HOW FAR A PERFECTLY CHANNELLED ION TRAVELS WHEN ITS STOPPING IS PROPORTIONAL TO ITS VELOCITY

Premises and conventions

An ion of mass M enters a crystal channel at z = 0 with kinetic energy E₀. The coordinate z is the path length travelled inside the crystal. The stopping S = −dE/dz is the energy lost per unit path length, counted positive.

Five premises define perfect channelling here:
(a) The ion moves in a straight line along the channel axis, and the axis is normal to the surface, so z is also the depth.
(b) Nuclear energy loss is zero.
(c) The electronic stopping is S = k√E, with one constant k > 0 for all energies from 0 to E₀.
(d) The loss is continuous and has no statistical spread.
(e) The motion is non-relativistic, so E = ½Mv².

At each line marked "Predict", cover the text below it and write down your own answer before you read on.

PROBLEM 1. What force acts on the ion?

Show that S = k√E describes a drag force proportional to the velocity, and find the drag coefficient.

Predict: which power of v does √E contain?

Solution. From E = ½Mv² follows √E = v√(M/2), which is the first power of v. The stopping is therefore

S = k√(M/2) · v.

Over a path element dz, a retarding force of magnitude F removes the energy F dz. Hence F = S, and the equation of motion is

M dv/dt = −γv, with γ = k√(M/2).

The constant k carries the unit (energy)^½ per length, so that k√E is an energy per length.

PROBLEM 2. Which variable falls at a constant rate?

The equation dE/dz = −k√E is nonlinear in E. Find a function of E that decreases linearly with z.

Predict: the ion loses energy more slowly as E falls. Which function of E has a derivative that cancels the factor √E?

Solution. Try √E. For E > 0 the chain rule gives

d√E/dz = (1/(2√E)) · dE/dz = (1/(2√E)) · (−k√E) = −k/2.

The factor √E has cancelled. Since √E is proportional to v, the velocity falls by equal amounts in equal path lengths.

Integration from the surface, where √E = √E₀, gives

√E(z) = √E₀ − kz/2.

This holds as long as the right-hand side is not negative, because √E denotes the non-negative root.

PROBLEM 3. Where does the energy reach zero?

Find the channelled range R, and compare it with the estimate that keeps the stopping at its entrance value S₀ = k√E₀.

Predict: the constant-stopping estimate is E₀/S₀. Is R shorter or longer, and by what factor?

Solution. Setting √E = 0 in the result of Problem 2 gives

R = 2√E₀/k.

The estimate with constant stopping is E₀/S₀ = √E₀/k. The range is longer by a factor of 2:

R = 2E₀/S₀.

A second route confirms the factor. Each energy element dE costs the path dE/(k√E), so

R = ∫ dE/(k√E) from 0 to E₀ = (1/k) · [2√E] from 0 to E₀ = 2√E₀/k.

The integrand grows without bound as E → 0, yet the integral is finite, because the antiderivative 2√E vanishes there.

PROBLEM 4. How much energy is left at path z?

Express E(z) through E₀ and R, and find the stopping along the path.

Predict: halfway along the range, is the remaining energy one half of E₀, more, or less?

Solution. Factor √E₀ out of the result of Problem 2:

√E(z) = √E₀ · (1 − kz/(2√E₀)) = √E₀ · (1 − z/R).

Squaring gives

E(z) = E₀(1 − z/R)², for 0 ≤ z ≤ R.

At z = R/2 the remaining energy is E₀/4, so three quarters of the energy has been lost in the first half of the path.

The stopping follows from S = k√E:

S(z) = S₀(1 − z/R).

It falls linearly from S₀ to zero. The area under this line is S₀R/2 = E₀, so the losses add up to the initial energy.

Predict: what goes wrong if the squared formula is used beyond R?

For z > R the square rises again, which would mean that the ion gains energy. This contradicts dE/dz = −k√E ≤ 0. The formula therefore ends at z = R.

PROBLEM 5. When does the ion arrive at R?

Solve the equation of motion in time, and decide in what sense the ion stops at R.

Predict: the drag weakens in proportion to the velocity. Does the velocity reach zero after a finite time?

Solution. Problem 1 gives dv/dt = −v/τ with

τ = M/γ = M/(k√(M/2)) = √(2M)/k.

With the entrance velocity v₀ = √(2E₀/M), the solution is

v(t) = v₀ exp(−t/τ).

The velocity is positive at every finite time. The path travelled is its time integral:

z(t) = v₀τ · (1 − exp(−t/τ)).

As t → ∞ it approaches

v₀τ = √(2E₀/M) · √(2M)/k = 2√E₀/k = R.

The mass cancels when the range is written in terms of E₀ and k. Within the model, "stops at R" means that R is the limit of the path: the ion comes arbitrarily close to R but does not reach it in a finite time.

The time-dependent solution also reproduces Problem 4. From exp(−t/τ) = 1 − z/R and E = E₀ exp(−2t/τ) follows E = E₀(1 − z/R)².

The ion has covered nine tenths of R when exp(−t/τ) = 1/10, that is, at t = τ ln 10.

PROBLEM 6. How does the range change with the implantation energy?

Derive the scaling of R with E₀ at fixed k, first from the formula and then from the path of a single ion.

Predict: by what factor must E₀ grow to double the range?

Solution. Replace E₀ by λE₀ in R = 2√E₀/k, with premise (c) extended to the new entrance energy if λ > 1. Then

R(λE₀) = √λ · R(E₀).

Doubling the range requires √λ = 2, hence λ = 4.

Now follow one ion that enters with E₀. At z = R/2 it has the energy E₀/4, and a path R/2 still lies ahead. Its further motion depends on its present energy and on k, so it continues like an ion that has just entered with E₀/4. The range for E₀/4 is therefore R/2, which is the same square-root law.

The argument works at every point of the path. The remaining path is

R − z = 2√E(z)/k,

because √E(z) = √E₀(1 − z/R).

PROBLEM 7. Why is R a maximum?

Replace the ideal ion by one that loses at least as much energy per unit path at every energy. Write its stopping as k√E + A with A ≥ 0, where A may vary along the path. Its trajectory may now be curved. Show that its depth cannot exceed R.

Predict: which equation of the earlier problems turns into an inequality?

Solution. It is the linear fall of √E. With the additional loss,

d√E/dz = −k/2 − A/(2√E) ≤ −k/2.

Integration gives √E(z) ≤ √E₀ − kz/2. While the ion moves, √E is positive, so its path satisfies z < R. The depth cannot exceed the path length, so it is also bounded by R. This is the sense in which R is the maximum channelled range: it is the upper bound for all ions whose loss per unit path is at least k√E.

Dechannelling is an example. Let the ion leave the channel at path z_d and from then on have the stopping gk√E, with a constant g > 1.

Predict: which part of the path is shortened, and by what factor?

The path up to z_d is unchanged. The remaining path was R − z_d = 2√E(z_d)/k. With gk in place of k it is divided by g. The total path is

L = z_d + (R − z_d)/g.

For z_d < R this is smaller than R. For z_d → R the two agree.

PROBLEM 8. What does a small constant extra loss cost?

Let A be a positive constant, as a simple model of a nuclear loss that premise (b) sets to zero. Find the range R_A.

Predict: on which ratio can R_A/R depend, given that it has no unit?

Solution. The stopping at entrance supplies the scale, so the ratio is q = A/S₀. The path is

R_A = ∫ dE/(k√E + A) from 0 to E₀.

Substitute E = E₀u², so that dE = 2E₀u du and k√E = S₀u:

R_A = (2E₀/S₀) ∫ u/(u + q) du from 0 to 1.

The prefactor is R. Writing u/(u + q) = 1 − q/(u + q) gives

R_A = R · [1 − q ln(1 + 1/q)].

As q → 0 the product q ln(1 + 1/q) tends to zero, and R_A returns to R.

PROBLEM 9. Boron at 50 keV along Si ⟨110⟩

Apply the chain to a model of a boron ion of mass 11 amu that enters a ⟨110⟩ channel of silicon with E₀ = 50 keV. The channel stopping is an assumed parameter: S_ref = 120 eV/nm at the assumed reference energy E_ref = 100 keV. The ranges, remaining paths and times calculated below are results of this model.

Part 1. Find k, the entrance stopping and the maximum channelled range.

Predict: E₀ is half of E_ref. By what factor does the stopping at entrance differ from S_ref?

Solution. The factor is √(1/2), because S is proportional to √E. The constant is

k = S_ref/√E_ref = 0.379 √eV/nm.

The entrance stopping is S₀ = k√E₀ = 84.9 eV/nm. The maximum channelled range is

R = 2√E₀/k = 1180 nm.

Constant stopping at the entrance value would give half of this, 589 nm.

Part 2. Follow the energy and the stopping along the channel.

Solution. E = E₀(1 − z/R)² and S = S₀(1 − z/R) give:

z = R/4: depth 295 nm, energy 28.1 keV, stopping 63.6 eV/nm
z = R/2: depth 589 nm, energy 12.5 keV, stopping 42.4 eV/nm
z = 3R/4: depth 884 nm, energy 3.12 keV, stopping 21.2 eV/nm

The second line also answers a question about another implant: in the same channel, a perfectly channelled boron ion that enters with 12.5 keV has the range 589 nm.

The plot below shows the energy left along the channel for E₀ = 50 keV and the k of Part 1, together with the straight line that constant stopping at S₀ would give. Both curves start with the same slope, but the straight line reaches zero at R/2, where the channelled ion still has one quarter of its entrance energy. The curve of the channelled ion flattens as it approaches R.

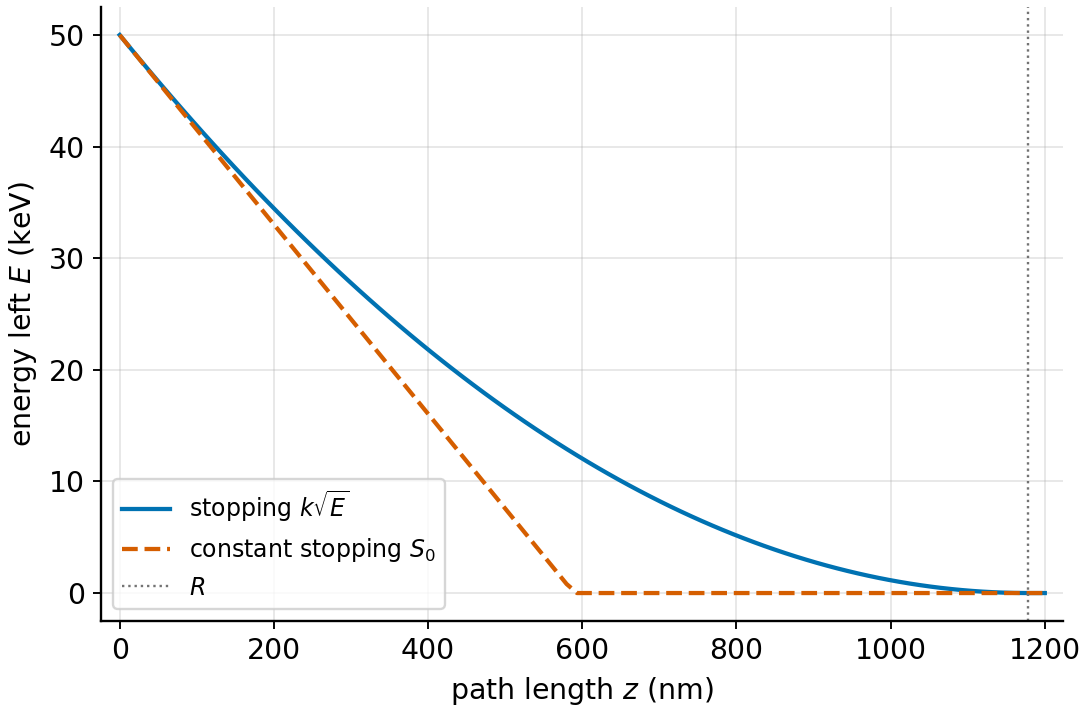

Part 3. A buried boundary lies at a depth of 600 nm, and the silicon channel continues unchanged behind it. With what energy does the ion cross the boundary, and how far does it go beyond it?

Predict: can the second answer be found without the first?

Solution. It can, since the remaining path is R − z = 579 nm. The energy at the boundary is

E = E₀(1 − z/R)² = 12.0 keV.

Inserting this energy into 2√E/k returns 579 nm, in agreement with the subtraction.

For a perfectly channelled ion to have its range end at the boundary, the entrance energy must satisfy 2√E/k = z. This gives E = (kz/2)² = 13.0 keV.

Part 4. Find the time scale of the slowing down.

Solution. The entrance velocity is v₀ = √(2E₀/M) = 9.37 × 10⁵ m/s, and the decay time is τ = √(2M)/k = 1.26 ps. Their product is R. Nine tenths of the range are covered after τ ln 10 = 2.90 ps.

Part 5. Relax the ideal premises one at a time.

Predict: do the two changes below move the end of the path towards the surface or away from it?

Solution. Both shorten the path, by the inequality of Problem 7.

First, let the ion dechannel at an assumed path of 400 nm and then have a stopping larger by an assumed factor g = 1.5. The total path is

L = z_d + (R − z_d)/g = 919 nm.

Second, keep the ion in the channel, but add an assumed constant loss A = 5 eV/nm. Then q = A/S₀ = 0.0589, and

R_A = R · [1 − q ln(1 + 1/q)] = 978 nm.

This is a fraction 0.830 of R.

Part 6. How does the assumed stopping enter the answer?

Predict: if S_ref is raised by one quarter at the same E_ref, what happens to R?

Solution. The constant k grows by the factor 5/4. Since R is proportional to 1/k, the range is multiplied by 4/5 and becomes 943 nm. The law E = E₀(1 − z/R)² keeps its form, with the new R inserted.

Result. For S = k√E and no other loss, the maximum channelled range is R = 2√E₀/k, it grows as √E₀, and the energy left at path z is E₀(1 − z/R)² for 0 ≤ z ≤ R. In the model of 50 keV boron along Si ⟨110⟩, R is 1180 nm.